CORE ROTATION BENEATH A DIFFERENTIALLY ROTATING CRYSTAL: SOLUTION KEY

PROBLEM

A silicon crystal turns at 11 rpm above a crucible that turns at 10 rpm in the same sense about the same vertical axis. The underside of the crystal and the crucible bottom are taken as flat, horizontal and a distance H apart. The melt between them is isothermal, incompressible and free of magnetic forces, with kinematic viscosity ν. Growth is so slow that no melt is taken to cross the crystal face.

(a) Set up the linear equations of the steady axisymmetric flow. [4 marks]
(b) Find the rotation rate and the axial velocity of the core from balances over the wall layers. [8 marks]
(c) Find them again from the flow across the whole depth, without presupposing a core. [8 marks]
(d) Evaluate the result for the given rates. [3 marks]
(e) State what each route assumes. [2 marks]

RESULT TO BE SHOWN

With Ω = (Ω_x + Ω_c)/2, the column under the crystal turns at Ω and carries the axial velocity

W = (1/2) √(ν/Ω) (Ω_x − Ω_c), counted positive upward.

The flow is directed toward the faster boundary.

(a) EQUATIONS AND CONVENTIONS

Ω_x and Ω_c are the angular velocities of crystal and crucible, both positive. Write

Δ = Ω_x − Ω_c,  δ = √(ν/Ω).

The frame of reference turns at Ω. In it the velocity has the components u (radial, outward), v (azimuthal, in the sense of rotation) and w (axial, upward). The height z runs from 0 at the crucible to H at the crystal. The symbol p denotes pressure divided by density, with the gravitational and centrifugal potentials absorbed.

In this frame the walls move with azimuthal velocities −Δr/2 at the crucible and +Δr/2 at the crystal. The relative motion is therefore proportional to Δ at leading order. Inertial terms are quadratic in Δ, while Coriolis and viscous terms are linear. To first order in Δ/Ω, at fixed H/δ, the steady equations are

(1)  −Ωv = −(1/2) ∂p/∂r + (ν/2)(∇²u − u/r²)
(2)  Ωu = (ν/2)(∇²v − v/r²)
(3)  0 = −∂p/∂z + ν∇²w
(4)  (1/r) ∂(ru)/∂r + ∂w/∂z = 0

The wall conditions are u = w = 0 at both walls, v = −Δr/2 at z = 0 and v = +Δr/2 at z = H.

(b) FIRST ROUTE: BALANCES OVER THE WALL LAYERS

This route obtains the flux in each wall layer without solving for the velocity profile.

Step 1. The core.
Assume that viscosity acts in thin layers at the two walls and can be dropped between them. Equation (2) then gives u = 0. Equation (3) makes p independent of z, and equation (1) gives an azimuthal velocity V(r) = (1/Ω)(dp/dr)/2, which is also independent of z. Equation (4) with u = 0 gives ∂w/∂z = 0, so the axial velocity is the same at all heights in the core. The core is a geostrophic column. Its V(r) and its axial velocity are still unknown.

Step 2. The layer equations.
Let y be the distance from a wall into the melt, and let a prime denote d/dy. Within the layer the radial pressure gradient is that of the core, twice ΩV, and derivatives normal to the wall dominate the viscous terms. With s = v − V, equations (1) and (2) become

(5)  (ν/2)u″ = −Ωs
(6)  (ν/2)s″ = Ωu

At the wall, u = 0 and s = s₀, where s₀ is the wall velocity minus the core velocity at the same radius. Far from the wall u, s and their derivatives vanish. Second derivatives do not change when the direction of y is reversed, so the same equations serve both walls.

Step 3. Flux and wall shear.
Let M = ∫ u dy be the outward volume flux in the layer per unit length of circumference. Integrating (6) from the wall into the core gives

(7)  ΩM = −(ν/2)s′(0)

This is the angular momentum balance of the layer. The flux follows once the wall shear s′(0) is known.

Step 4. Magnitude of the wall shear.
Multiply (5) by u′ and (6) by s′, and subtract:

(ν/2)(u′u″ − s′s″) = −Ω(su′ + us′) = −Ω(us)′.

Integrate, with the constant fixed at zero by the conditions in the core:

(8)  u′² − s′² = −(4/δ²)us

At the wall u = 0, so u′(0)² = s′(0)².

Next multiply (5) by s′ and (6) by u′, and add:

(ν/2)(u′s′)′ = Ω(uu′ − ss′) = (Ω/2)(u² − s²)′.

Integration gives

(9)  u′s′ = (u² − s²)/δ²

At the wall this reads u′(0)s′(0) = −s₀²/δ². Squaring it and replacing u′(0)² by s′(0)² gives s′(0)⁴ = s₀⁴/δ⁴, so |s′(0)| = |s₀|/δ.

Step 5. Sign of the wall shear.
Multiply (5) by u and (6) by s, and add. The right-hand sides cancel, leaving uu″ + ss″ = 0. Integration by parts over the layer gives

(10)  −s₀s′(0) = ∫ (u′² + s′²) dy

For s₀ ≠ 0 the right-hand side is positive, so s′(0) has the sign opposite to s₀. Hence s′(0) = −s₀/δ. Equation (7), with ν/Ω = δ², then yields

(11)  M = (1/2)δs₀

A wall that turns faster than the core drives melt outward. A slower wall draws it inward.

Step 6. Rotation of the core.
Consider a cylinder of radius r under the crystal, reaching from crucible to crystal. No melt crosses its ends, so the net flux through its side is zero. The core contributes nothing because u = 0 there. The two layer fluxes must therefore cancel:

(δ/2)(−Δr/2 − V) + (δ/2)(Δr/2 − V) = 0.

This gives V = 0 at every radius considered. In the laboratory frame the column turns rigidly at Ω, the mean of the two rates. Rigid rotation is a result of this route.

Step 7. Axial velocity.
With V = 0, the crucible layer has s₀ = −Δr/2 and M = −δΔr/4. For Δ > 0 this is an inflow. The melt entering the crucible layer through the circumference 2πr must leave upward through the disc of radius r:

∫₀^r W(r₁) 2πr₁ dr₁ = 2πr · δΔr/4 = πδΔr²/2.

Differentiating with respect to r gives 2πrW = πδΔr, hence

W = δΔ/2 = (1/2) √(ν/Ω) (Ω_x − Ω_c).

For Δ > 0 the flow rises to the crystal, and for Δ < 0 it descends to the crucible. In both cases it moves toward the faster boundary.

(c) SECOND ROUTE: THE FLOW ACROSS THE WHOLE DEPTH

This route keeps viscosity at every height and obtains the core as a limit.

Step 1. Reduction to one coordinate.
Measure height from mid-depth, Z = z − H/2, and put h = H/2. Seek a flow of the form

u = r f(Z),  v = r g(Z),  w = w(Z).

For a component proportional to r, the radial part of the viscous operator vanishes, since (∂²/∂r² + (1/r)∂/∂r − 1/r²) r = 0. Equation (3) makes ∂p/∂z a function of Z alone, so ∂p/∂r does not depend on Z. Equation (1) then requires ∂p/∂r = Pr with a constant P. With primes now denoting d/dZ, the equations become

(12)  (ν/2)f″ = P/2 − Ωg
(13)  (ν/2)g″ = Ωf
(14)  w′ = −2f

Step 2. Complex form and solution.
Let q = f + ig. Adding i times (13) to (12) gives

(15)  (ν/2)q″ = iΩq + P/2

The wall conditions are q(±h) = ±iΔ/2. Define k = (1 + i)/δ, so that k² = 2iΩ/ν. The solution is

(16)  q = (i/2)(P/Ω)[1 − cosh(kZ)/cosh(kh)] + (iΔ/2) sinh(kZ)/sinh(kh)

The first part is even in Z and vanishes at the walls. The second is odd and carries the wall velocities.

Step 3. The pressure constant.
Since w vanishes at both walls, equation (14) requires ∫ f dZ = 0 over the full depth. The odd part of q satisfies this by symmetry. The even part contributes

−(P/Ω) Re[i tanh(kh)/k] = −(δ/2)(P/Ω) (sinh b − sin b)/(cosh b + cos b),  b = H/δ.

For b > 0, sinh b > b > sin b. The denominator is positive because cosh b > 1. The fraction is therefore nonzero, and P = 0.

Step 4. Rotation at mid-depth.
With P = 0, equation (16) gives q(0) = 0. The melt at mid-depth turns at Ω for every value of H/δ. At other heights

|q| = (|Δ|/2) √[(sinh²(Z/δ) + sin²(Z/δ))/(sinh²(h/δ) + sin²(h/δ))].

At a fixed fraction |Z|/h < 1 this tends to zero as h/δ grows without bound. The whole interior then turns at Ω, which establishes the column.

Step 5. Axial velocity at mid-depth.
Integrate (14) from the crucible, where w = 0, to Z = 0:

w(0) = −2 Re ∫ from −h to 0 of (iΔ/2) sinh(kZ)/sinh(kh) dZ
= Δ Re{i [cosh(kh) − 1]/[k sinh(kh)]}
= Δ Re[i tanh(kh/2)/k].

Taking the real part with a = h/δ = H/(2δ) gives

(17)  w(0) = (δΔ/2) Φ(a),  Φ(a) = (sinh a − sin a)/(cosh a + cos a)

Step 6. The deep limit.
Subtracting one from Φ gives

(18)  Φ(a) − 1 = −(e^(−a) + sin a + cos a)/(cosh a + cos a)

The numerator stays bounded while the denominator grows without bound, so Φ → 1 and w(0) → δΔ/2. At another height the integral gives

w(Z) = Δ Re{i [cosh(kh) − cosh(kZ)]/[k sinh(kh)]}.

At fixed |Z|/h < 1 the second hyperbolic cosine drops out relative to the first, and w(Z) has the same limit. The axial velocity is thus uniform through the core and equals the W of the first route.

The depth factor takes these values:

H/δ = 4:  Φ = 0.812
H/δ = 8:  Φ = 1.05
H/δ = 16:  Φ = 0.9994

At H/δ = 8 the factor exceeds one, so the approach to the limit is not monotonic.

The mid-depth velocity w(0) from (17) is compared with its deep limit W = δΔ/2 by plotting their ratio against H/δ, with δ and Δ held fixed. The ratio rises from zero, crosses the limit between H/δ = 4 and H/δ = 8, and peaks at 1.09 before it settles back to the limit.

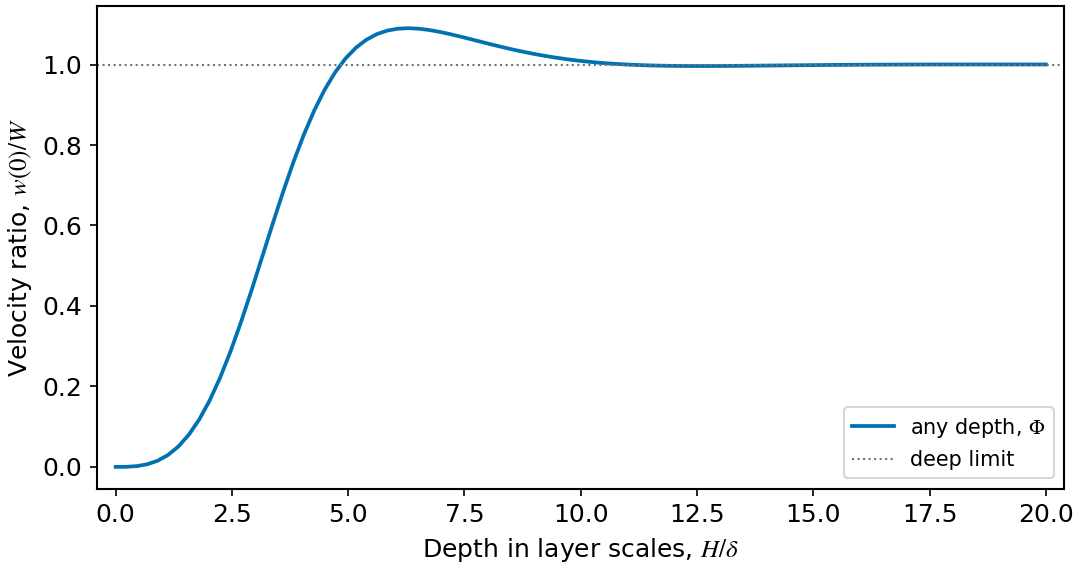

Step 7. Agreement within the layers.
Near the crystal put y = h − Z. For h/δ → ∞ at fixed y, equation (16) becomes q = (iΔ/2) e^(−ky), or

f = (Δ/2) e^(−y/δ) sin(y/δ),  g = (Δ/2) e^(−y/δ) cos(y/δ).

Integrating rf over the layer gives δΔr/4. Equation (11) gives the same flux for s₀ = Δr/2. The profile also yields g′ = −Δ/(2δ) at the wall, in agreement with the shear found in part (b).

(d) NUMERICAL EVALUATION

The mean rate is 10.5 rpm, or Ω = 1.10 rad/s. The difference is Δ = 0.105 rad/s, and the expansion parameter is Δ/Ω = 0.0952.

For a model melt, assume ν = 3 × 10⁻⁷ m²/s and a depth H = 100 mm. The layer scale is then

δ = √(ν/Ω) = 0.522 mm,

and the axial velocity is

W = δΔ/2 = 0.0273 mm/s.

W is positive because the crystal is the faster boundary, so the core flow rises toward the crystal. A path of length H covered at this speed takes 3660 s.

The assumed depth gives H/δ = 191. From (18), |Φ − 1| is at most (e^(−a) + √2)/(cosh a − 1), which is 7.6 × 10⁻⁴² here. The deep limit therefore applies to this model. The values of δ, W and the travel time belong to the model melt, since they rest on the assumed ν and, for the travel time, on the assumed H. The core rate depends on neither.

The rate inside the square root may be replaced by Ω_x at the order retained, because

√(Ω/Ω_x) = (1 + (1/2)(Δ/Ω))^(−1/2) = 1 − (1/4)(Δ/Ω) + …

and W already contains one factor Δ. For the given rates this replacement lowers the computed W by 2.30 percent.

(e) WHAT EACH ROUTE ASSUMES

Both routes assume steady, axisymmetric, incompressible flow of uniform density and viscosity, without magnetic force. Both take flat horizontal walls without slip or through-flow, rotation in the same sense, and first order in Δ/Ω. Both describe the region under the crystal inside any layer at its edge. The melt outside must accept the radial flow from one wall layer and return it to the other.

The first route assumes in addition that:
• the wall layers are thin compared with H, with an inviscid core between them;
• the radial pressure gradient of the core acts unchanged through each layer;
• radial derivatives are dropped from the viscous terms.
It does not assume a radial form for the core velocity. Rigid rotation follows from the flux balance.

The second route assumes in addition that:
• u and v are proportional to r, and w is independent of r.
It assumes neither thin layers nor an inviscid core. Equation (17) holds for any H/δ within the linear equations, and the geostrophic column follows when H/δ → ∞.

The routes thus exchange one premise for another: the first presupposes the core and derives its rigid rotation, while the second presupposes the proportionality to r and derives the core. Under their common premises both give

core rate = (Ω_x + Ω_c)/2,  W = (1/2) √(ν/Ω) (Ω_x − Ω_c).